\section*{How large is the aliasing error when harmonic balance samples an exponential junction?}

\textbf{Question.} I am writing a small harmonic-balance routine for a silicon bipolar junction at 300 K. The junction voltage is a DC bias plus a cosine of 50 mV peak amplitude, so the current has the form $i_0\exp(x\cos\theta)$ with $\theta=\omega t$. I take $N$ uniform samples over one period and compute the Fourier coefficients from them. What exactly does coefficient $k$ contain besides the true harmonic, how fast does the error fall with $N$, and what has to be small for the simple estimate to hold? I would like to see it derived in two different ways.

\subsection*{Answer}

\textbf{Model and conventions.} Take a memoryless junction with current $I_{\mathrm s}[\exp(v/n_{\mathrm i}V_T)-1]$, where $V_T=k_{\mathrm B}T/q$ and the ideality factor $n_{\mathrm i}$ has the assumed value 1. For $v=V_0+V_1\cos\theta$, set
\begin{equation}
x=\frac{V_1}{n_{\mathrm i}V_T}>0,\qquad a=\frac{x}{2},\qquad i_0=I_{\mathrm s}e^{V_0/n_{\mathrm i}V_T}.
\end{equation}
The constant $-I_{\mathrm s}$ is sampled without error for $0\le k<N$, so it drops out of the aliasing error. Lower-case $i_0$ is a current; $I_n$ denotes a modified Bessel function of the first kind. With $\theta_l=2\pi l/N$, the true and computed coefficients, divided by $i_0$, are
\begin{equation}
c_k=\frac1{2\pi}\int_0^{2\pi}e^{x\cos\theta}e^{-ik\theta}\,d\theta,\qquad
S_k=\frac1N\sum_{l=0}^{N-1}e^{x\cos\theta_l}e^{-ik\theta_l}.
\end{equation}

\textbf{Result.} For integers $N>2k\ge0$, write $p=N-k$ and $g_k=1+\delta_{k0}$. Then
\begin{equation}
S_k=\sum_{m=-\infty}^{\infty}I_{k+mN}(x),\qquad
\varepsilon_k\equiv S_k-c_k\simeq g_k\,\frac{(x/2)^{N-k}}{(N-k)!}
\quad\text{for}\quad \frac{x^2}{4(N-k+1)}\ll1 .
\end{equation}
The factor $g_k$ equals 2 for the DC term and 1 for every harmonic $k\ge1$.

\subsection*{Derivation 1: Fourier series and roots of unity}

Split the exponential and multiply the two power series:
\begin{equation}
e^{x\cos\theta}=e^{ae^{i\theta}}e^{ae^{-i\theta}}
=\sum_{r,s\ge0}\frac{a^{r+s}}{r!\,s!}e^{i(r-s)\theta}.
\end{equation}
The absolute values sum to $e^{2a}$, so the terms may be regrouped by $n=r-s$:
\begin{equation}
e^{x\cos\theta}=\sum_{n=-\infty}^{\infty}I_n(x)e^{in\theta},\qquad
I_n(x)=\sum_{j=0}^{\infty}\frac{a^{|n|+2j}}{j!\,(|n|+j)!}.
\end{equation}
Integration term by term gives $c_k=I_k(x)$. Sampling instead gives
\begin{equation}
S_k=\sum_{n=-\infty}^{\infty}I_n(x)\,\frac1N\sum_{l=0}^{N-1}e^{2\pi i(n-k)l/N}.
\end{equation}
The inner average is 1 if $n-k$ is a multiple of $N$. Otherwise it is a geometric sum with ratio $q\ne1$ and $q^N=1$, which vanishes. Hence $n=k+mN$, which is the alias sum. Removing $m=0$ and using $I_{-n}=I_n$,
\begin{equation}
\varepsilon_k=\sum_{m=1}^{\infty}\left[I_{mN-k}(x)+I_{mN+k}(x)\right].
\end{equation}

The lowest order present is $p=N-k$. To size the sum, let $b_\nu=a^\nu/\nu!$. Every term in the series for $I_\nu$ is positive, and $(\nu+j)!\ge\nu!\,(\nu+1)^j$, so
\begin{equation}
b_\nu\le I_\nu(x)\le b_\nu\,e^{a^2/(\nu+1)}.
\end{equation}
Let $\rho_p=a/(p+1)<1$. Then $b_{p+s}\le b_p\rho_p^{\,s}$ for $s\ge0$. The orders in the error are $p+(m-1)N$ and $p+2k+(m-1)N$, so two geometric series give
\begin{equation}
g_k\,b_p\le\varepsilon_k\le b_p\,e^{a^2/(p+1)}\,\frac{1+\rho_p^{\,2k}}{1-\rho_p^{\,N}} .
\end{equation}
When $a^2/(p+1)\to0$, also $\rho_p\to0$, because $\rho_p^2=a^2/(p+1)^2$. The upper bound then approaches the lower one, which proves the estimate.

Small $x/N$ alone does not suffice. Fix $k\ge1$ and let $N$ grow with $a^2=p+1$. Then $x/N\to0$, yet the first two terms of $I_p$ already add up to $2b_p$.

\subsection*{Derivation 2: residues and a contour integral for the error}

Put $z=e^{i\theta}$ and $G(z)=e^{a(z+1/z)}$, which is analytic for $z\ne0$ and satisfies $G(1/z)=G(z)$. Here the Bessel function enters through its contour representation,
\begin{equation}
I_n(x)=\frac1{2\pi i}\oint G(z)\,z^{-n-1}\,dz ,
\end{equation}
on any counterclockwise circle about the origin. On the unit circle this is the Fourier integral, so $c_k=I_k(x)$.

The function
\begin{equation}
h(z)=G(z)\,z^{-k}\,\frac{z^{N-1}}{z^N-1}
\end{equation}
has simple poles at the sample points $z_l=e^{i\theta_l}$, with residues $G(z_l)z_l^{-k}/N$. For any $\rho>1$, the residue theorem on the annulus gives
\begin{equation}
S_k=\frac1{2\pi i}\left[\oint_{|z|=\rho}h\,dz-\oint_{|z|=1/\rho}h\,dz\right].
\end{equation}
On the outer circle use
\begin{equation}
\frac{z^{N-1}}{z^N-1}=\frac1z+\frac1{z(z^N-1)} ;
\end{equation}
the term $1/z$ reproduces $c_k$. On the inner circle substitute $z=1/u$. This maps it to $|u|=\rho$, and with both circles counterclockwise $dz$ is replaced by $du/u^2$. The inner contribution, including its minus sign, becomes the integral of $G(u)u^{k-1}/(u^N-1)$. Therefore
\begin{equation}
\varepsilon_k=\frac1{2\pi i}\oint_{|z|=\rho}G(z)\,\frac{z^k+z^{-k}}{z^N-1}\,\frac{dz}{z}.
\end{equation}
Since $|z|>1$, the expansion $1/(z^N-1)=\sum_{m\ge1}z^{-mN}$ converges uniformly on the circle. Integrating term by term gives $\sum_{m\ge1}[I_{mN-k}+I_{mN+k}]$. With $I_{-n}=I_n$ this is the alias sum without its $m=0$ term.

For the size, work with the integral itself. Substitute $z=w/a$ and take $|w|=p>a$:
\begin{equation}
\varepsilon_k=\frac{a^p}{2\pi i}\oint_{|w|=p}\frac{e^w}{w^{p+1}}\,Q(w)\,dw,\qquad
Q(w)=e^{a^2/w}\,\frac{1+(a/w)^{2k}}{1-(a/w)^N}.
\end{equation}
Expanded in powers of $1/w$, $Q$ has non-negative coefficients and constant term $g_k$. The constant term contributes $g_ka^p/p!$, by the residue of $e^w/w^{p+1}$. On the circle the rest obeys
\begin{equation}
|Q(w)-g_k|\le\Delta,\qquad
\Delta=e^{a^2/p}\,\frac{1+(a/p)^{2k}}{1-(a/p)^N}-g_k .
\end{equation}
Since $|e^w|=e^{p\cos\varphi}$ for $w=pe^{i\varphi}$, the integral of $|e^w/w^{p+1}|$ yields
\begin{equation}
\left|\frac{p!\,\varepsilon_k}{a^p}-g_k\right|\le K_p\,\Delta,\qquad K_p=\frac{p!\,I_0(p)}{p^p}.
\end{equation}
Stirling's formula and $I_0(p)\sim e^p/\sqrt{2\pi p}$ give $K_p\to1$ as $p\to\infty$, so $K_p$ is bounded over all integers $p\ge1$. If $a^2/p\to0$, then $a/p\to0$ and $\Delta\to0$. For integers $p\ge1$ this is the same limit as $a^2/(p+1)\to0$, and the estimate follows again.

\subsection*{Numbers for your junction}

The thermal voltage is 25.85 mV, so $x=$ 1.934. With $N=8$, direct evaluation and the bounds of Derivation 1 give this table; all entries except $k$ are currents divided by $i_0$.

\begin{center}
\begin{tabular}{cccccc}
$k$ & true $c_k$ & computed $S_k$ & error $\varepsilon_k$ & estimate $g_kb_p$ & upper bound\\
\hline
0 & 2.17791 & 2.17795 & 4.21 × 10⁻⁵ & 3.79 × 10⁻⁵ & 4.21 × 10⁻⁵\\
1 & 1.49545 & 1.49563 & 1.78 × 10⁻⁴ & 1.57 × 10⁻⁴ & 1.79 × 10⁻⁴\\
2 & 0.631488 & 0.632785 & 0.00130 & 0.00114 & 0.00130\\
3 & 0.189436 & 0.197659 & 0.00822 & 0.00705 & 0.00824
\end{tabular}
\end{center}

The third harmonic is too large by 4.34 percent. Its alias is order 5, and the parameter $a^2/(p+1)$ is 0.156. With $N=16$ the lowest alias order for $k=3$ rises to 13, and the error falls to 1.11 × 10⁻¹⁰.

These are complex-series coefficients. For $k\ge1$ the peak current of harmonic $k$ is $2i_0c_k$, and its computed value is in error by $2i_0\varepsilon_k$.

The estimate stays close to the aliasing error at small drive and falls increasingly below it as the amplitude grows. The curves show both for the third harmonic, as complex-series coefficients divided by $i_0$, against the peak amplitude $V_1$, with $N=8$, a temperature of 300 K and $n_{\mathrm i}=$ 1 held fixed.

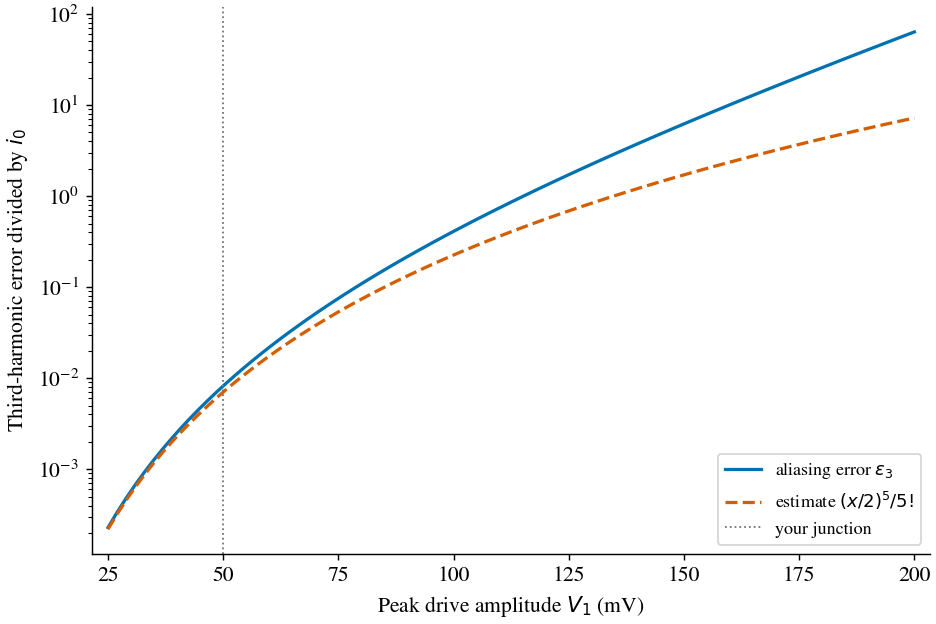

\subsection*{What each route assumes}

\textbf{Both routes} assume a memoryless exponential current, a single cosine of fixed amplitude across the junction, $N$ equally spaced samples over one period starting at a voltage crest, and exact arithmetic.

\textbf{Derivation 1} uses an absolutely convergent Fourier series for the alias sum. Its two-sided bound also uses $x>0$, which makes every alias positive, and $a<p+1$, which makes the geometric series converge.

\textbf{Derivation 2} uses the analyticity of $G$ in an annulus around the unit circle, and $G(z)=G(1/z)$ to merge the two contours. Its size estimate uses $a<p$, so that the chosen circle lies outside the sample poles, and the large-$p$ forms of $p!$ and $I_0(p)$, so that the estimate holds uniformly in $N$.